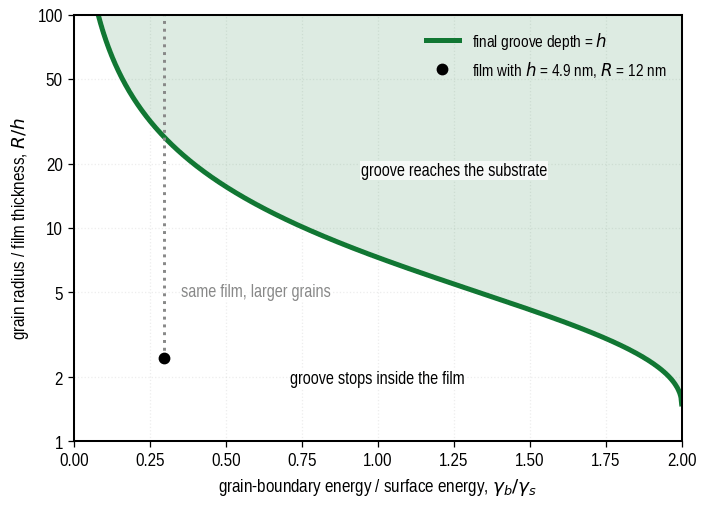

When a thin film is heated, grooves form along its grain boundaries. In this model, each circular grain keeps its radius $R$ and its volume, and its top ends as a spherical cap. The film's initial thickness is $h$; $\gamma_b$ and $\gamma_s$ are the grain-boundary and surface energies. Groove depth is measured from the original flat surface.

**Task.** Three films are placed on the map:

- **A** is the black dot.
- **B** lies on the dotted line, at $R/h = 10$.
- **C** is level with the dot, at $\gamma_b/\gamma_s = 1.50$.

Order them by the fraction of the film thickness that the final groove cuts through. Then estimate the final groove depth of A in nanometres.

**Line of reasoning.** The ratio $\gamma_b/\gamma_s$ fixes the angle at which the surface meets the boundary. Along any vertical line, then, all the final caps have the same shape and differ only in size. Double $R$ and every height doubles, including the groove depth $d$.

On the green curve $d = h$. Below it, therefore,

$$\frac{d}{h} = \frac{(R/h)_{\text{film}}}{(R/h)_{\text{curve}}},$$

with both values taken at the same $\gamma_b/\gamma_s$. The vertical axis is logarithmic, so equal ratios are equal distances: the shorter the vertical gap up to the curve, the larger the fraction cut.

Compare the three gaps. C has the shortest and A the longest, so the order is **C > B > A**. C outranks B although its grains are much smaller relative to the film thickness.

For A, follow the dotted line up to the green curve and divide the value there by the value at the dot. The ratio is about 11, so

$$d \approx \frac{4.9\ \text{nm}}{11} \approx 0.45\ \text{nm}.$$

That is only about two atomic layers, so the model's smooth, continuous surface is a rough idealisation here.

Timing: the calculation behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
